Inferring hardening and internal length from sheared indium bumps

A detector chip is joined to its readout chip by indium bumps, and one chip is displaced sideways against the other. Three arrays differ in bump height h. From their stress–displacement readings we infer three parameters of a gradient-plasticity model: the initial flow stress τ₀, the hardening modulus H and the internal length L.

1. The data

All readings were made up for this exercise and rounded as data are. They describe a model bump, so the inferred parameters are not properties of indium.

Here τ is the shear force divided by the bump cross-section. The plastic displacement u is the relative displacement of the two pads minus its elastic part, which is proportional to τ and is taken from the initial elastic slope.

Bump 1, h₁ = 4 µm
  τ = 1.78 MPa at u = 40 nm
  τ = 4.06 MPa at u = 200 nm

Bump 2, h₂ = 8 µm
  τ = 1.50 MPa at u = 80 nm
  τ = 2.80 MPa at u = 400 nm

Bump 3, h₃ = 16 µm
  τ = 1.46 MPa at u = 160 nm
  τ = 2.43 MPa at u = 800 nm

Each stress has a standard error σ = 0.02 MPa, rounding included. Each height has a relative standard error η = 0.01. All these errors are independent, and the displacements are taken as free of error.

Task: find τ₀, H and L with their standard errors. Use bumps 1 and 3 for H and L, and keep the slope of bump 2 for a check.

2. The model

Premises:
• The pads are rigid, and the fields in the bump depend on the height coordinate y alone, with −h/2 < y < h/2.
• Loading is monotone and plastic flow is independent of rate.
• Plastic shear γp (engineering strain) vanishes at both pads.
• The stored plastic energy per volume is ½Hγp² + ½HL²(dγp/dy)².
• Plastic flow dissipates τ₀|dγp/dt| per volume and time.

Equilibrium gives dτ/dy = 0, so τ is the same at every height. For a virtual increment δγp that vanishes at the pads, the work of τ equals the dissipation plus the change in stored energy:

∫ [ (τ − τ₀ − Hγp) δγp − HL² (dγp/dy)(dδγp/dy) ] dy = 0

Integrating the last term by parts leaves no boundary term. Since δγp is arbitrary inside the bump,

τ − τ₀ = Hγp − HL² d²γp/dy²

With γp(±h/2) = 0 the solution is

γp(y) = [(τ − τ₀)/H] · [1 − cosh(y/L)/cosh(h/(2L))]

For τ > τ₀ this is positive everywhere between the pads and grows with τ, as the assumed direction of flow requires.

The mean plastic strain is u/h, the average of γp over the height. Integrating the cosh gives

u/h = [(τ − τ₀)/H] · φ(x), with x = h/(2L) and φ(x) = 1 − tanh(x)/x

The apparent hardening modulus K is defined as the slope of τ against the mean plastic strain u/h. Therefore

τ = τ₀ + K u/h, with K = H/φ(x) = H/[1 − (2L/h) tanh(h/(2L))]

An energy balance confirms the factor. The stored energy per pad area, integrated over the height, equals ½(τ − τ₀)u, the work done by the stress in excess of τ₀.

3. From readings to slopes and intercepts

Let a and b label the lower and upper reading of a bump. The straight line through them has

K = h (τb − τa)/(ub − ua)
τ₀ = (ub τa − ua τb)/(ub − ua)

The results are:

Bump 1: K₁ = 57 MPa, τ₀ = 1.21 MPa
Bump 2: K₂ = 32.5 MPa, τ₀ = 1.18 MPa
Bump 3: K₃ = 24.2 MPa, τ₀ = 1.22 MPa

The model gives all bumps the same intercept. Each intercept has the standard error

σ √(ua² + ub²)/(ub − ua) = 0.025 MPa

which is equal for the three bumps because ub/ua is equal. The mean is τ₀ = 1.20 ± 0.015 MPa. The squared deviations from this mean, divided by the squared standard error of one intercept, add up to 1.58. For three independent values with a common mean the expected sum is 2, so the scatter is below its expectation.

Removing the elastic displacement by unloading to zero stress would go wrong here. At the end of loading, Hγp − HL² d²γp/dy² equals τ − τ₀ throughout the bump. Flow in the reverse direction starts when the stress has fallen by 2τ₀. The upper reading of bump 1 exceeds 2τ₀ = 2.40 MPa, so this bump would flow backwards before it reached zero stress.

4. One equation for L

Dividing two slopes removes H:

r = K₁/K₃ = φ(h₃/(2L))/φ(h₁/(2L))

Before solving, we show that this equation has one root. Define the logarithmic slope

s(x) = d ln φ/d ln x

Differentiation gives, with z = 2x,

s = 2(sinh z − z)/(z cosh z + z − 2 sinh z)

Expand both parts in powers of z. The terms linear in z cancel, and for k = 1, 2, 3, … there remains

sinh z − z = Σ z^(2k+1)/(2k+1)!
z cosh z + z − 2 sinh z = Σ (2k − 1) z^(2k+1)/(2k+1)!

Thus s = 2/⟨2k − 1⟩, where ⟨ ⟩ is the mean over k with the positive weights z^(2k+1)/(2k+1)!. Differentiating this mean gives

z d⟨2k − 1⟩/dz = variance of (2k − 1) > 0

Hence s falls strictly as x grows. It starts at 2 for x → 0, where the term k = 1 dominates, and tends to 0 for x → ∞.

At fixed heights, d ln φ/d ln L = −s, so with sⱼ = s(hⱼ/(2L))

d ln r/d ln L = s₁ − s₃ > 0 for h₁ < h₃

The ratio r therefore rises strictly with L. For L → 0 it tends to 1. For L → ∞, φ(x) ≈ x²/3 and r tends to (h₃/h₁)². A root exists when 1 < r < (h₃/h₁)², and it is the sole root.

5. Solving for L and H

The readings give r = 2.35, which lies between 1 and (h₃/h₁)² = 16. A start value follows from replacing both tanh factors by 1:

L ≈ (r − 1)/[2(r/h₁ − 1/h₃)] = 1.29 µm

The full equation, solved numerically by bisection or a similar method, gives

L = 1.51 µm

and then

H = K₃ φ(h₃/(2L)) = 19.7 MPa

Inserting K₁ and h₁ instead of K₃ and h₃ gives the same H, because r has been matched.

The start value is not a substitute for the root. For bump 1, tanh(h₁/(2L)) = 0.868, and replacing it by 1 shifts L by more than twice the standard error derived below.

6. How errors in the data carry through

We work to first order in the errors. For bump j, let aⱼ be the relative error of the stress difference τb − τa, and let ηⱼ be the relative error of the height. Let A and B be the resulting relative errors of H and L.

The height enters twice: as a factor in K and as the numerator of x. Differentiating ln K = ln H − ln φ(h/(2L)) gives

aⱼ + ηⱼ = A + sⱼB − sⱼηⱼ

Collecting the data errors on the left,

εⱼ = aⱼ + (1 + sⱼ)ηⱼ = A + sⱼB

A height error thus acts like a slope error enlarged by the factor 1 + s. The two stresses have independent errors, so the standard deviation of εⱼ is

eⱼ = √[ 2σ²/(τb − τa)² + (1 + sⱼ)²η² ]

Solving the two equations for bumps 1 and 3 yields

B = (ε₁ − ε₃)/(s₁ − s₃)
A = (s₁ε₃ − s₃ε₁)/(s₁ − s₃)

The standard deviations and the covariance follow:

σ(ln L) = √(e₁² + e₃²)/(s₁ − s₃)
σ(ln H) = √(s₁²e₃² + s₃²e₁²)/(s₁ − s₃)
cov(ln H, ln L) = −(s₃e₁² + s₁e₃²)/(s₁ − s₃)²

The numbers at the root are:

s₁ = 1.18, s₃ = 0.232
e₁ = 0.0251, e₃ = 0.0317
σ(ln L) = 0.0425, σ(ln H) = 0.0399
Correlation coefficient of ln H and ln L: −0.870

The negative sign has a direct meaning: a larger L raises the computed K, and a smaller H compensates for it.

7. Check with the bump left out

With the inferred H and L, the model predicts for bump 2

K₂ = H/φ(h₂/(2L)) = 31.4 MPa

against 32.5 MPa from its readings. To judge the difference we need the error of the prediction, including the correlation between H and L. Inserting A and B gives

A + s₂B = wε₁ + (1 − w)ε₃, with w = (s₂ − s₃)/(s₁ − s₃)

Since s falls with height, w lies between 0 and 1, so the prediction error is a weighted mean of the two data errors. Its standard deviation is

√[ w²e₁² + (1 − w)²e₃² ] = 0.0224

Adding the variances of H and L as if they were independent would give 0.0465, which is larger. Quote the correlation together with the two standard errors, or later predictions will carry the wrong error.

The logarithm of measured over predicted K₂ is 0.0344. Its standard deviation contains the error of bump 2 as well:

√[ e₂² + w²e₁² + (1 − w)²e₃² ] = 0.0349

The mismatch is less than two standard deviations, so by this criterion the third slope is compatible with the model.

8. Errors shared by all bumps

The errors above are independent from bump to bump. A calibration error is shared, and its effect follows from scaling without a first-order expansion.

• Suppose every stress is multiplied by a factor c, as happens when the same wrong cross-section is used throughout. All K are multiplied by c and r stays the same. Then L is unchanged, while H and τ₀ are multiplied by c.

• Suppose every height is multiplied by c while the displacements u stay as they are. All K are again multiplied by c and r is unchanged. The equation for r contains heights and L as ratios, so L is multiplied by c. The values of φ are then unchanged and H is multiplied by c. The intercept τ₀ does not contain h and keeps its value.

9. Choosing heights for the next array

The difference s₁ − s₃ stands in the denominator of both standard errors, so the heights decide what can be learned.

If both bumps are thin compared with L, both s approach 2. From φ ≈ x²/3,

K ≈ 12HL²/h²

and the slopes fix the product HL² but cannot separate its factors. If both bumps are thick compared with L, both s approach 0 and K approaches H. The slopes then fix H, while the error of L grows without bound. A pair that separates H from L needs clearly different values of s.

The apparent hardening modulus K is plotted against the bump height h on logarithmic axes, with H = 19.7 MPa and L = 1.51 µm held fixed, together with its two limits and the slopes from the readings. The model follows the thin limit at small heights and levels off towards H at large ones. The three bumps lie in the transition between these limits, where the slopes carry information on both H and L.

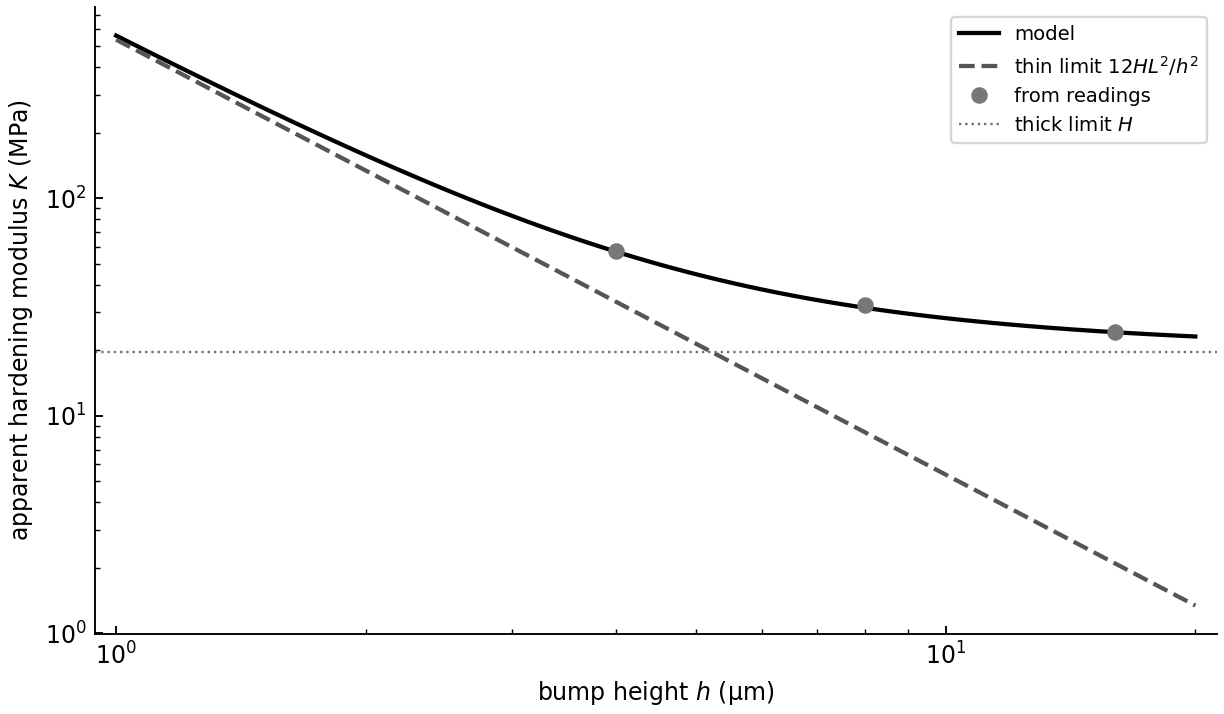

10. Answer

τ₀ = 1.20 ± 0.015 MPa
H = 19.7 ± 0.78 MPa
L = 1.51 ± 0.064 µm
Correlation coefficient of ln H and ln L: −0.870

The uncertainties are standard errors from independent stress and height errors. A shared calibration factor acts in addition, as given in section 8.